## Nickel monosilicide stabilised by platinum: a 20-site model

**Premises**

- Reaction at constant pressure: NiSi + Si → NiSi$_2$, per mole of Ni.
- Pt substitutes for Ni in Ni$_{1-x}$Pt$_x$Si, with $x=$ 0.05. It enters neither NiSi$_2$ nor Si.
- All arrangements of Ni and Pt on the metal sites have the same energy (ideal mixing).
- $H>0$ and $S>0$ are the reaction enthalpy and entropy for pure NiSi, independent of $T$ and $x$. Interface and strain energies are set to zero.
- Assumed model values: $H=$ 5 kJ/mol and $S=$ 5 J/(mol K). The temperatures below belong to this model.

**Smallest model**

One Pt atom at $x=1/20$ requires 20 metal sites. Compare two states:

| State | Metal sites in monosilicide | Arrangements | Statistical weight |
|---|---|---|---|
| 0: no NiSi$_2$ | 19 Ni + 1 Pt | 20 | $Z_0=20$ |
| 1: one NiSi$_2$ unit | 18 Ni + 1 Pt | 19 | $Z_1=19\,e^{-(H-TS)/RT}$ |

The NiSi$_2$ unit forms at a fixed place outside the monosilicide lattice, so its position adds no arrangements. The molar $H$ and $S$ divided by $N_A$ are the values for one unit, and $R=N_Ak_B$.

The free energy of the step, expressed per mole, is

$$\Delta G=-RT\ln\frac{Z_1}{Z_0}=H-TS-RT\ln\frac{19}{20}.$$

Equal weights, $\Delta G=0$, give

$$T_x=\frac{H}{S+R\ln(19/20)}.$$

**Numbers**

- Without Pt: $T_0=H/S=$ 1000 K.
- With Pt: $T_x=$ 1093 K, a rise of 93.2 K.
- At $T_0$ the Pt term raises $\Delta G$ by 426 J/mol. There $Z_1/Z_0=19/20$, so state 0 has the larger weight.

Since $H>0$, $Z_1/Z_0$ increases with $T$: state 0 is favoured below $T_x$, state 1 above it.

**General statement**

For $N$ metal sites with $n$ Pt atoms and $x=n/N$, removing one Ni site changes the number of arrangements by the factor

$$\binom{N-1}{n}\bigg/\binom{N}{n}=\frac{N-n}{N}=1-x.$$

The macroscopic ideal solution gives the same factor. With $n_A$ moles of NiSi and $n_B$ moles of PtSi,

$$G_{\rm mix}=RT\left[n_A\ln\frac{n_A}{n_A+n_B}+n_B\ln\frac{n_B}{n_A+n_B}\right],$$

$$\left(\frac{\partial G_{\rm mix}}{\partial n_A}\right)_{T,\,n_B}=RT\ln(1-x).$$

NiSi is a reactant, so this term is subtracted:

$$\Delta G=H-TS-RT\ln(1-x),\qquad T_x=\frac{H}{S+R\ln(1-x)}.$$

At $x=1/20$ this is the 20-site result, with no finite-size correction.

**Condition on the denominator**

A positive, finite $T_x$ requires

$$S+R\ln(1-x)>0\quad\Longleftrightarrow\quad x<x_c=1-e^{-S/R}.$$

Here $x_c=$ 0.452. For $x\ge x_c$, $\Delta G\ge H>0$ at every temperature, and the model has no equilibrium point.

The condition $S+R\ln(1-x)>0$ limits the curve of $T_x$ against $x$, drawn here for fixed $H=$ 5 kJ/mol and $S=$ 5 J/(mol K). From $T_0$ at $x=0$ the temperature rises slowly at first, then ever more steeply as the denominator shrinks. The limit $x_c=$ 0.452, where $T_x$ diverges, lies beyond the right edge of the plot.

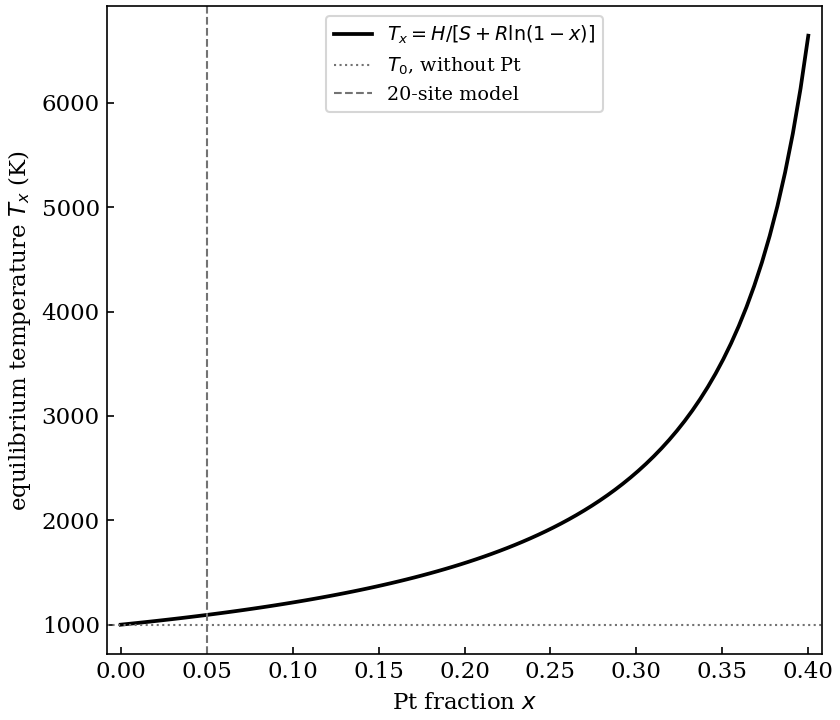

**Next unit**

The Pt atom stays behind, so the remaining monosilicide has $x=1/19$. States with one and two NiSi$_2$ units have equal weight at

$$T=\frac{H}{S+R\ln(18/19)},$$

which is 1099 K. Thus $T_x$ marks the onset of conversion at the initial composition; rejected Pt raises the temperature needed for the next step.